# Capture by a spherical sink: an interface reaction in series with diffusion

In relaxation gettering a dissolved impurity is present above the concentration that is in equilibrium with a sink, and this supersaturation drives atoms into the sink. To be captured, an atom has to diffuse to the sink and then react at its interface. The capture rate therefore depends on a diffusivity, on a reaction velocity and on the size of the sink.

## 1. Premises and conventions

**P1. Geometry.** The sink is a sphere of fixed radius $r_0$, centred at the origin of an infinite matrix. The solute concentration $C$, in atoms per volume, is spherically symmetric and tends to $C_\infty$ far from the sink.

**P2. Transport.** The temperature $T$ is uniform. The solute is a single dilute, neutral species with a constant, isotropic diffusivity $D$. It is neither created nor trapped in the matrix. If $U(r)$ is its potential energy and $k_B$ is Boltzmann's constant, its radial flux, counted positive outward, is

$$j=-D\left(\frac{\partial C}{\partial r}+\frac{C}{k_BT}\frac{dU}{dr}\right).$$

**P3. Strain.** The sphere has a uniform misfit with the matrix. The matrix is isotropic and linearly elastic, carries no body forces, and has zero displacement at infinity. The solute couples to the strain tensor $\varepsilon$ as a centre of dilatation, $U=-B\Omega\,\mathrm{tr}\,\varepsilon$, where $B$ is the bulk modulus and $\Omega$ is the relaxation volume of a solute atom.

**P4. Interface.** Let $C_s$ be the concentration in the matrix next to the interface. Per unit area and time, the interface takes up $k_sC_s$ atoms and emits $e_s$ atoms. The reaction velocity $k_s$ has the dimension of length per time. Both $k_s$ and $e_s$ are uniform over the sphere and independent of the amount already captured.

**P5. Steady state.** The concentration field does not change with time.

Uptake and emission balance at the concentration $C_{\rm eq}=e_s/k_s$. We measure concentrations from this level and write $c=C-C_{\rm eq}$ for the excess, with the values $c_s$ at the interface and $c_\infty$ far away. The net uptake per unit area is then $k_sc_s$.

The capture current $J$ is the net number of atoms entering the sink per unit time, counted positive inward. The rate coefficient $K$, a volume per time, is defined by

$$J=Kc_\infty=K\,(C_\infty-C_{\rm eq}). \tag{1}$$

## 2. The strain field

> **Predict.** The misfitting sphere strains the matrix around it. Under P3, does that strain pull the solute toward the sphere?

A radial displacement field $u(r)$ has no curl. Navier's equation of elastic equilibrium then reduces to the statement that the dilatation has no gradient:

$$\frac{d}{dr}\left[\frac{1}{r^2}\frac{d}{dr}\left(r^2u\right)\right]=0 .$$

Two integrations give $u=ar+b/r^2$. The condition at infinity requires $a=0$, and the misfit fixes $b$. The strain components are

$$\varepsilon_{rr}=\frac{du}{dr}=-\frac{2b}{r^3},\qquad \varepsilon_{\theta\theta}=\varepsilon_{\varphi\varphi}=\frac{u}{r}=\frac{b}{r^3}.$$

Their sum is zero: the matrix is sheared without a change of volume. Hence $U=0$ throughout the matrix, and the drift term in P2 vanishes. Within these premises, any effect of the misfit on capture is contained in the interface parameters $k_s$ and $C_{\rm eq}$. The flux obeys Fick's law, $j=-D\,\partial c/\partial r$, and conservation of atoms gives

$$\frac{\partial c}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right). \tag{2}$$

## 3. The diffusion step

> **Predict.** In the steady state, which quantity is the same on every sphere around the sink: the flux, the gradient, or the total current? What dependence of $c$ on $r$ follows?

By P5 the left side of (2) is zero, so $r^2\,dc/dr$ is constant. The total inward current is therefore the same through every concentric sphere. At $r=r_0$ it is the capture current, so

$$J=4\pi r^2D\,\frac{dc}{dr}\qquad (r\ge r_0).$$

Divide by $4\pi Dr^2$ and integrate from $r$ to infinity:

$$c_\infty-c(r)=\frac{J}{4\pi D}\int_r^\infty\frac{dr'}{r'^2}=\frac{J}{4\pi Dr}. \tag{3}$$

The depletion falls off as $1/r$. Setting $r=r_0$ relates the current to the concentration drop across the matrix:

$$J=K_D\,(c_\infty-c_s),\qquad K_D=4\pi Dr_0 . \tag{4}$$

The coefficient $K_D$ contains one power of the radius. The area of the sphere supplies $r_0^2$, while the gradient at its surface, $(c_\infty-c_s)/r_0$, removes one power.

## 4. The reaction step and the series law

Equation (4) contains two unknowns, $J$ and $c_s$, so a second relation is needed.

> **Predict.** Can $c_s$ be zero while a finite current enters an interface of finite $k_s$? Write the condition that fixes $c_s$.

By P4, $c_s=0$ would mean no net uptake. A positive current needs a positive excess at the interface. The atoms delivered by diffusion must equal the atoms taken up, which gives the boundary condition

$$D\left.\frac{\partial c}{\partial r}\right|_{r_0}=k_sc_s . \tag{5}$$

Multiplying by the area $4\pi r_0^2$ gives the second relation:

$$J=K_Rc_s,\qquad K_R=4\pi r_0^2k_s . \tag{6}$$

> **Predict.** The same current passes through both steps. Do $K_D$ and $K_R$ add, or do their reciprocals add?

Solve (4) and (6) for the two concentration drops:

$$c_\infty-c_s=\frac{J}{K_D},\qquad c_s=\frac{J}{K_R}.$$

Adding them eliminates $c_s$ and leaves $c_\infty=J\,(1/K_D+1/K_R)$. Comparison with (1) shows that the reciprocals add:

$$\frac1K=\frac{1}{4\pi Dr_0}+\frac{1}{4\pi r_0^2k_s}. \tag{7}$$

We call the two terms the diffusion resistance and the reaction resistance. Factoring out the first and inverting gives the result, valid under P1 to P5:

$$\boxed{K=\frac{4\pi Dr_0}{1+\dfrac{D}{k_sr_0}}} \tag{8}$$

Both resistances are positive, so $K$ is smaller than either $K_D$ or $K_R$. No step used the sign of $c_\infty$. The same coefficient therefore describes release from the sink when $C_\infty<C_{\rm eq}$.

To find the profile, define the crossover radius $r_c$ and the dimensionless ratio $x$:

$$r_c=\frac{D}{k_s},\qquad x=\frac{K_R}{K_D}=\frac{k_sr_0}{D}=\frac{r_0}{r_c}.$$

Equation (8) then takes the equivalent forms

$$K=\frac{K_R}{1+x}=K_D\,\frac{x}{1+x}=\frac{4\pi Dr_0^2}{r_0+r_c}. \tag{9}$$

Inserting $J=Kc_\infty$ into (3) gives

$$c(r)=c_\infty\left(1-\frac{x}{1+x}\,\frac{r_0}{r}\right),\qquad c_s=\frac{c_\infty}{1+x}. \tag{10}$$

A fraction $1/(1+x)$ of the supersaturation drives the reaction, and the remaining fraction $x/(1+x)$ drives diffusion.

## 5. Reaction control and diffusion control

> **Predict.** Hold $D$ and $k_s$ fixed and shrink the sphere. Which resistance grows faster, and which step then controls the rate?

In (7) the reaction resistance grows as $r_0^{-2}$ and the diffusion resistance as $r_0^{-1}$. The reaction therefore controls small sinks, and diffusion controls large ones.

**Reaction control, $r_0\ll r_c$.** As $x\to0$, equations (9) and (10) give

$$K\simeq4\pi k_sr_0^2,\qquad c_s\simeq c_\infty .$$

The concentration becomes uniform, $D$ drops out, and the rate is proportional to the area of the sink.

**Diffusion control, $r_0\gg r_c$.** As $x\to\infty$,

$$K\simeq4\pi Dr_0,\qquad c_s/c_\infty\to0 .$$

The concentration at the interface approaches $C_{\rm eq}$, $k_s$ drops out, and the rate is proportional to the radius.

**Crossover, $r_0=r_c$.** The two resistances are equal. Here $c_s=c_\infty/2$ and $K=2\pi D^2/k_s$, which is half the value given by either limiting formula.

> **Predict.** What is the slope of $\ln K$ against $\ln r_0$ at the crossover?

The last form in (9) gives $\ln K=2\ln r_0-\ln(r_0+r_c)$ plus a constant. Its slope is

$$m=\frac{\partial\ln K}{\partial\ln r_0}=2-\frac{x}{1+x}=\frac{2+x}{1+x}. \tag{11}$$

The slope falls monotonically from 2 to 1 and equals $3/2$ at the crossover. Equation (9) also gives the width of the transition. The coefficient $K$ is at least $9/10$ of $K_R$ when $r_0\le r_c/9$, and at least $9/10$ of $K_D$ when $r_0\ge9r_c$.

The rate coefficient $K$, in units of $4\pi Dr_c$, is plotted against $x=r_0/r_c$ at fixed $D$ and $k_s$, together with its limits $K_R$ and $K_D$. On logarithmic axes it follows the line $K_R$ of slope 2 for small sinks and bends over to the line $K_D$ of slope 1 for large ones. It stays below both lines and falls furthest below the lower one, by a factor of 2, where they cross at $r_0=r_c$.

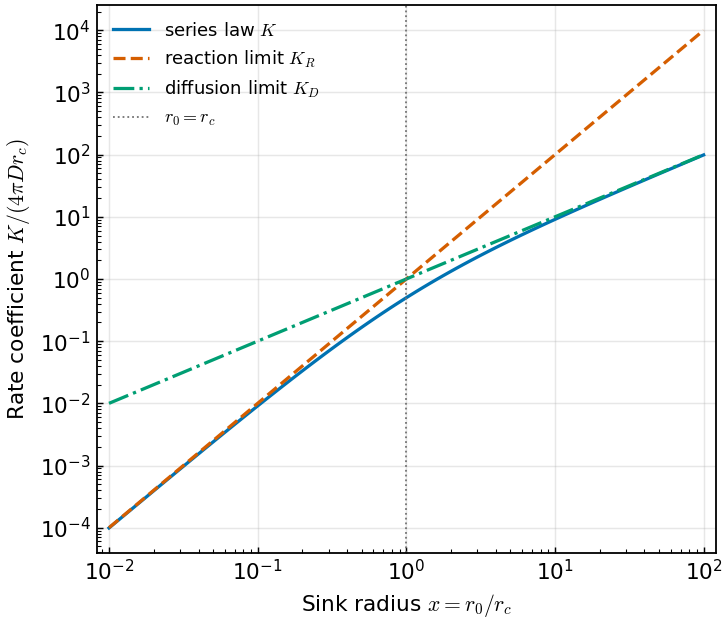

Differentiating (8) with respect to the two kinetic parameters gives

$$\frac{\partial\ln K}{\partial\ln k_s}=\frac{1}{1+x},\qquad \frac{\partial\ln K}{\partial\ln D}=\frac{x}{1+x}. \tag{12}$$

The sensitivity of $K$ to each parameter equals the share of the corresponding step in the total resistance.

## 6. How the steady state is reached

We now drop P5. Let the excess be uniform and equal to $c_\infty$ at $t=0$, and define a time-dependent coefficient by $J(t)=K(t)\,c_\infty$. The symbol $K$ without an argument keeps its meaning from (8).

> **Predict.** What is $K(t)$ at the first instant, before any depletion has formed?

At that instant $c_s=c_\infty$, so (6) gives $K(0)=K_R$. For later times put $c=c_\infty(1-w/r)$ and $s=r-r_0$. Equation (2) becomes a one-dimensional diffusion equation for $w(s,t)$, with $w=0$ at $t=0$. The boundary condition (5) reads $D(w/r_0^2-\partial_sw/r_0)=k_s(1-w/r_0)$. After rearrangement the problem is

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial s^2},\qquad \left.\frac{\partial w}{\partial s}\right|_{s=0}=\kappa\,w(0,t)-x,\qquad \kappa=\frac{1+x}{r_0}.$$

With $\xi=s/(2\sqrt{Dt})$ and $z=\kappa\sqrt{Dt}$, the solution is

$$w=\frac{x}{\kappa}\left[\operatorname{erfc}\xi-e^{\kappa s+z^2}\operatorname{erfc}(\xi+z)\right].$$

Each term satisfies the diffusion equation. Each also vanishes as $s\to\infty$, and as $t\to0$ at fixed $s>0$. In the derivative with respect to $s$, the two Gaussian terms cancel because $2\xi z=\kappa s$, leaving

$$\frac{\partial w}{\partial s}=-x\,e^{\kappa s+z^2}\operatorname{erfc}(\xi+z).$$

Define $E(z)=e^{z^2}\operatorname{erfc}z$. At $s=0$ the derivative is $-xE$, and $\kappa w-x=x(1-E)-x$ has the same value. The boundary condition is thus satisfied.

The excess at the interface is $c_s=c_\infty[1-w(0,t)/r_0]=c_\infty(1+xE)/(1+x)$. Equations (6) and (9) then give

$$K(t)=K\,[1+xE(z)]. \tag{13}$$

Since $E(0)=1$, this starts at $K_R$, as predicted. To bound the approach to $K$, shift the integration variable in the definition of the complementary error function. For $z>0$,

$$E(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy<\frac{2}{\sqrt\pi}\int_0^\infty e^{-2zy}\,dy=\frac{1}{\sqrt\pi\,z}.$$

It follows that

$$0<\frac{K(t)}{K}-1<\frac{x}{1+x}\,\frac{r_0}{\sqrt{\pi Dt}}.$$

The steady coefficient therefore holds to within a chosen fraction $\delta$ at all times later than

$$t_\delta=\frac{1}{\pi D}\left(\frac{x}{1+x}\,\frac{r_0}{\delta}\right)^2. \tag{14}$$

## 7. From one sink to a gettering time

Consider a closed volume containing identical sinks at number density $N$. Their capture now lowers the concentration that drives it.

> **Predict.** If each sink draws the current (1) from a common mean excess $\bar c$, how does $\bar c$ depend on time?

Under that premise the matrix loses $NK\bar c$ atoms per unit volume and time. Thus $d\bar c/dt=-NK\bar c$, and

$$\bar c(t)=\bar c(0)\,e^{-t/\tau},\qquad \tau=\frac{1}{NK}=\frac{1}{NK_D}+\frac{1}{NK_R}. \tag{15}$$

The relaxation time is the sum of a diffusion time and a reaction time. The concentration relaxes toward $C_{\rm eq}$, which does not enter $\tau$.

We can derive the same time without assuming a common mean excess. Replace the infinite matrix of P1 by one spherical cell per sink, of radius $R$ given by $4\pi R^3N/3=1$. Keep $U=0$, and let no atoms cross the cell boundary.

Look for modes $c=e^{-t/\tau_{\rm cell}}\,g(r)/r$. Equation (2) gives $g''=-q^2g$, with $q^2=1/(D\tau_{\rm cell})$. Zero flux at $R$ requires $g'(R)=g(R)/R$, and (5) requires $g'(r_0)=\kappa g(r_0)$. This is a Sturm–Liouville problem, so its modes form a complete set and the one with the smallest $q$ governs the decay at long times. The function

$$g(r)=qR\cos[q(R-r)]-\sin[q(R-r)]$$

meets the outer condition, since $g(R)=qR$ and $g'(R)=q$. With $L=R-r_0$, the inner condition becomes

$$(\kappa+q^2R)\tan(qL)=q\,(\kappa R-1). \tag{16}$$

> **Predict.** What should the smallest positive root give for $Dq^2$ when $r_0/R\to0$ at fixed $x$?

For small $qR$, expand the tangent, divide by $q$ and keep terms through $q^2$:

$$\kappa L+q^2\left(RL+\frac{\kappa L^3}{3}\right)\simeq\kappa R-1 .$$

Because $\kappa(R-L)-1=\kappa r_0-1=x$, this has the single positive root given by

$$q^2\simeq\frac{x}{RL+\kappa L^3/3}.$$

As $r_0/R\to0$, the ratio $L/R$ tends to 1. The first term of the denominator, divided by the second, vanishes in proportion to $r_0/R$. Hence

$$\frac{1}{\tau_{\rm cell}}=Dq^2\simeq\frac{3Dr_0}{R^3}\,\frac{x}{1+x}=NK .$$

In this limit $(qR)^2\simeq3(r_0/R)\,x/(1+x)$ tends to zero, which justifies the expansion. The cell model thus reproduces (15) for dilute sinks, $r_0\ll R$.

> **Predict.** A fixed volume fraction $\phi=4\pi r_0^3N/3$ of precipitate can be divided into many small spheres or a few large ones. Which getters faster at the same $D$ and $k_s$?

Substitute $N=3\phi/(4\pi r_0^3)$ and the last form of (9) into (15):

$$\frac1\tau=\frac{3\phi D}{r_0\,(r_0+r_c)}. \tag{17}$$

The finer dispersion is faster. Halving the radius multiplies the rate by 4 in the limit of diffusion control and by 2 in the limit of reaction control.

## 8. Numerical illustration: a model of cobalt at oxide precipitates in silicon

We model cobalt in silicon at 700 °C as a solute obeying P2, and the strained oxide precipitates as spheres obeying P3 and P4. The following round values are assumed parameters for that temperature, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 10⁻⁵ cm²/s |
| Reaction velocity $k_s$ of the strained interface | 2 cm/s |
| Precipitate radius $r_0$ | 25 nm |
| Precipitate density $N$ | 10⁹ cm⁻³ |
| Initial dissolved concentration | 10¹² cm⁻³ |
| Equilibrium concentration $C_{\rm eq}$ | 10¹¹ cm⁻³ |

> **Predict.** Work out $D/k_s$ and compare it with $r_0$. Would capture gain more from doubling $k_s$ or from doubling $D$?

The crossover radius is $r_c$ = 50 nm, so $x$ = 0.500. The precipitates lie on the reaction side of the crossover, and the interface carries a fraction 0.667 of the total resistance. By (8), doubling $k_s$ multiplies $K$ by 1.50, whereas doubling $D$ multiplies it by the smaller factor 1.20.

**Rate coefficient.** Equations (4) and (6) give $K_D$ = 3.14 × 10⁻¹⁰ cm³/s and $K_R$ = 1.57 × 10⁻¹⁰ cm³/s. In series they give $K$ = 1.05 × 10⁻¹⁰ cm³/s. At the initial supersaturation, the steady current into one precipitate is 94.2 atoms per second. By (10), the concentration next to its interface is then 7.00 × 10¹¹ cm⁻³.

**Dependence on size.** With the same $D$ and $k_s$, equations (8) and (11) give the following values on both sides of the crossover.

| $r_0$ (nm) | $x$ | $K$ (cm³/s) | $K/K_D$ | Slope $m$ |
|---|---|---|---|---|
| 5 | 0.100 | 5.71 × 10⁻¹² | 0.0909 | 1.91 |
| 25 | 0.500 | 1.05 × 10⁻¹⁰ | 0.333 | 1.67 |
| 50 | 1 | 3.14 × 10⁻¹⁰ | 1/2 | 3/2 |
| 500 | 10 | 5.71 × 10⁻⁹ | 0.909 | 1.09 |

**Gettering time.** Return to the radius of 25 nm. The diffusion time in (15) is 3.18 s and the reaction time is 6.37 s. Their sum is $\tau$ = 9.55 s.

> **Predict.** Equation (15) uses a steady coefficient and dilute sinks. Which times and which lengths must be compared to check these two premises?

For the first, compare $t_\delta$ with $\tau$. With $\delta$ = 0.01, equation (14) gives $t_\delta$ = 0.221 ms, which is a fraction 2.3 × 10⁻⁵ of $\tau$. For the second, compare $r_0$ with the cell radius $R$ = 6200 nm; the ratio is 0.0040. Solving (16) numerically for its smallest positive root gives $\tau_{\rm cell}$ = 9.53 s, which is 0.24 percent below $\tau$.

By (15), the excess cobalt in the model falls to a fraction 0.01 of its initial value in 44.0 s. With $k_s\to\infty$ the same precipitates would need 14.7 s. The interface reaction lengthens the gettering time by the factor $1+D/(k_sr_0)$ = 3.